MARGIN COMMENTS ON THE EKMAN SPIN-UP TIME OF A CRUCIBLE MELT

The line under comment: "After a small change of crucible rotation about Ω, the melt adjusts as exp(−t/tₛ), with tₛ = H/√(νΩ)."

Here H is the melt depth, ν the kinematic viscosity and Ω the angular speed in radians per second.

[1] At "small change": the premises

The crucible turns at Ω − ΔΩ until t = 0 and at Ω afterwards, with |ΔΩ| ≪ Ω. The melt is isothermal, incompressible and of uniform viscosity, and it starts in rigid rotation with the crucible. No magnetic force acts. The floor z = 0 is flat and no-slip. The top z = H is flat and stress-free, with no vertical velocity through it. The flow is axisymmetric.

Use the frame that turns at Ω, with velocity components u (radial), v (azimuthal) and w (vertical). In this frame the melt starts with v = −ΔΩ r and u = w = 0. Products of these small velocities are dropped. Let P be the pressure divided by density, with the gravitational and centrifugal potentials included. The momentum equations are then

∂u/∂t − 2Ωv = −∂P/∂r + ν(∇²u − u/r²)
∂v/∂t + 2Ωu = ν(∇²v − v/r²)
∂w/∂t = −∂P/∂z + ν∇²w

and continuity reads (1/r) ∂(ru)/∂r + ∂w/∂z = 0.

[2] At "the melt adjusts": why one rate serves every radius

The initial velocity is proportional to r. Try

u = r f(z,t), v = r g(z,t), w = w(z,t).

For a field r g, the radial derivatives in ∇²v − v/r² give g/r − g/r = 0, which leaves r ∂²g/∂z². The same holds for u. The vertical equation makes ∂P/∂z independent of r, so ∂P/∂r cannot depend on z. The radial equation makes ∂P/∂r proportional to r. Hence ∂P/∂r = r Π(t), and r cancels:

∂f/∂t − 2Ωg = −Π + ν ∂²f/∂z²
∂g/∂t + 2Ωf = ν ∂²g/∂z²

Continuity becomes ∂w/∂z = −2f. Since w vanishes at the floor and at the top,

∫₀ᴴ f dz = 0.

This condition fixes Π(t). It also says that the net radial flux through every cylinder is zero. At the side wall the outward flux near the floor can therefore return through a vertical wall layer. The premise about the wall is that this layer is thin and that its diffusion into the core is dropped; comment [7] gives the criterion.

[3] At "adjusts": the problem solved through the whole depth

Put φ = f + ig. The two equations combine into

∂φ/∂t + 2iΩφ = −Π + ν ∂²φ/∂z²,

with φ = −iΔΩ at t = 0, φ = 0 at the floor and ∂φ/∂z = 0 at the top.

Take the Laplace transform with real p > 0, and write F(z) for the transform of φ and Π̂ for that of Π. Because p is real, Re F is the transform of f and Im F that of g. Then

νF″ − (p + 2iΩ)F = Π̂ + iΔΩ.

With k² = (p + 2iΩ)/ν and Re k > 0, the solution that meets both boundary conditions is

F = C [1 − cosh(k(H − z))/cosh(kH)], C = −(Π̂ + iΔΩ)/(p + 2iΩ).

Its depth average is C [1 − tanh(kH)/(kH)]. Zero net radial flux requires the real part of this average to vanish. Define

A = [1 − tanh(kH)/(kH)]/(p + 2iΩ).

The requirement is Re[(Π̂ + iΔΩ)A] = 0, that is,

Π̂ = ΔΩ Im A/Re A.

[4] At "exp(−t/tₛ)": where the exponential comes from

Define the Ekman length δ = √(ν/Ω) and the ratio ε = δ/H. Study slow changes by setting p = εΩσ, with σ > 0 fixed and ε → 0. Then kδ = √(2i + εσ) tends to 1 + i, because (1 + i)² = 2i. So kH grows as 1/ε, and tanh(kH) tends to 1. The two parts of ΩA are

1/(2i + εσ) = −i/2 + εσ/4 + O(ε²)
−ε/[2i(1 + i)] = ε(1 + i)/4

Their sum gives

Re(ΩA) = ε(1 + σ)/4 + O(ε²), Im(ΩA) = −1/2 + O(ε).

The leading imaginary term has no real counterpart, so the real part must be kept to first order in ε. It follows that

Π̂ = −[2ΔΩ/(ε(1 + σ))] [1 + O(ε)].

This is larger than ΔΩ by a factor of order 1/ε, so C ≈ (i/2)Π̂/Ω. At any fixed height fraction z/H > 0 the cosh ratio in F vanishes in the limit. The transform of g in the core is therefore

Im F ≈ −ΔΩ/[εΩ(1 + σ)] = −ΔΩ/(p + εΩ).

This is the transform of

g = −ΔΩ exp(−εΩt).

Since εΩ = √(νΩ)/H, the core obeys

v = −ΔΩ r exp(−t/tₛ), tₛ = H/√(νΩ).

The limit is one of Laplace transforms in the slow time t/tₛ. It gives both the rate and the amplitude of the core motion.

[5] At "H/√(νΩ)": a check of the factor by fluxes

Let the core have the slowly varying value g₀. The quasi-steady layer on the floor is

φ = i g₀ [1 − exp(−(1 + i)z/δ)],

whose real part is f = −g₀ exp(−z/δ) sin(z/δ). Since ∫₀^∞ e^(−x) sin x dx = 1/2, the layer carries the flux integral −g₀δ/2. After a speed increase g₀ is negative, and the layer flow is outward.

The plot below shows both horizontal velocities of this layer after a speed increase, divided by |g₀|r, against the height in Ekman lengths. The outward flow peaks within one Ekman length of the floor. The azimuthal velocity starts from zero at the floor and passes slightly beyond its core value before settling on it.

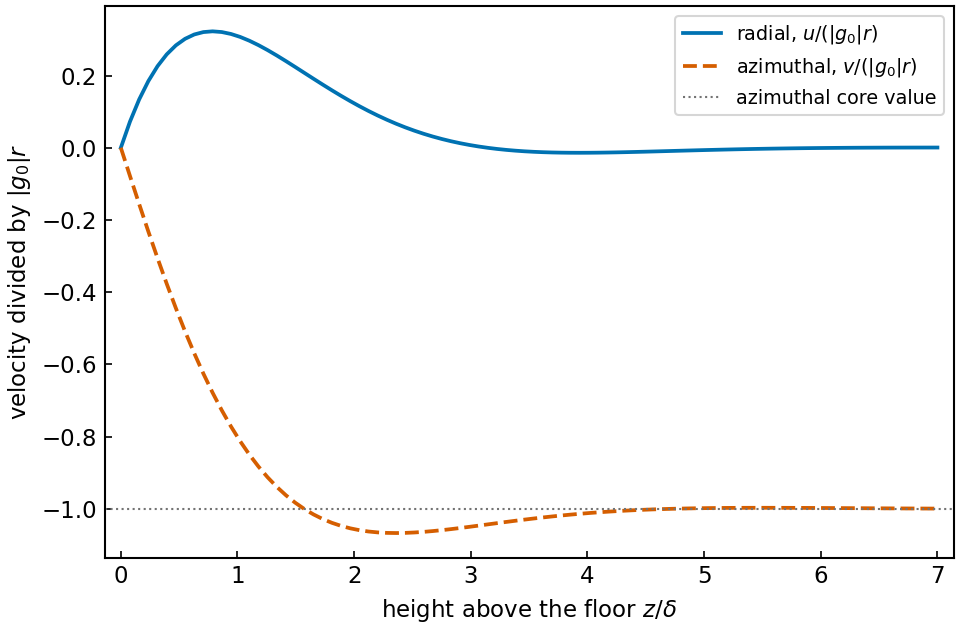

Zero net flux demands an opposite core flow f = (g₀/2)(δ/H), to leading order in ε. The azimuthal equation in the core, where g does not vary with z, then gives

dg₀/dt = −2Ωf = −(Ωδ/H) g₀ = −g₀/tₛ.

The core moves inward after a speed increase, and the Coriolis term speeds it up. The uniform core already satisfies the stress-free condition, so no second pumping layer forms at the top. A no-slip top turning with the crucible would add an equal layer flux and halve the time. The full depth H in tₛ thus belongs to one pumping surface.

[6] At the equals sign: the first correction

A free mode proportional to exp(−st), with real s, follows from comment [3] with ΔΩ = 0 and p = −s. It requires Re A = 0. Put λ = s/Ω and replace the hyperbolic tangent by 1, with an error exponentially small in 1/ε:

Re[1/(2i − λ) − ε(2i − λ)^(−3/2)] = 0.

For small λ the first real part is −λ/4 + O(λ³), and Re(2i − λ)^(−3/2) = −(1 + 3λ/4)/4 + O(λ²). Hence λ = ε(1 + 3λ/4) + O(ε³), and

1/s = [H/√(νΩ)] [1 − (3/4)(δ/H) + O(δ²/H²)].

[7] At the missing crucible radius: the side wall

In a time tₛ, viscous diffusion from the wall reaches a distance of order

√(νtₛ) = √(Hδ).

For crucible radius R, the premise that pumping dominates side-wall diffusion is therefore √(Hδ) ≪ R. Under it, R drops out of tₛ.

[8] In the margin of the growth recipe: one speed step

Take a model silicon melt with an assumed kinematic viscosity of 3 × 10⁻⁷ m²/s. The depth is 0.2 m and the crucible radius 0.3 m. One step of an accelerated-rotation programme raises the speed by 0.01 rad/s to Ω = 0.5 rad/s.

The Ekman length is δ = 0.775 mm, and the wall diffusion distance √(Hδ) is 12.4 mm, less than a tenth of the radius. The spin-up time is

tₛ = H/√(νΩ) = 516 s.

The correction in comment [6] shortens it by 0.29 percent. For the core's lag to fall to a fraction q = 0.1 of the step, the new speed must be held for tₛ ln(1/q) = 1190 s. The lag is then 0.00100 rad/s. These times are results of the model with its assumed viscosity.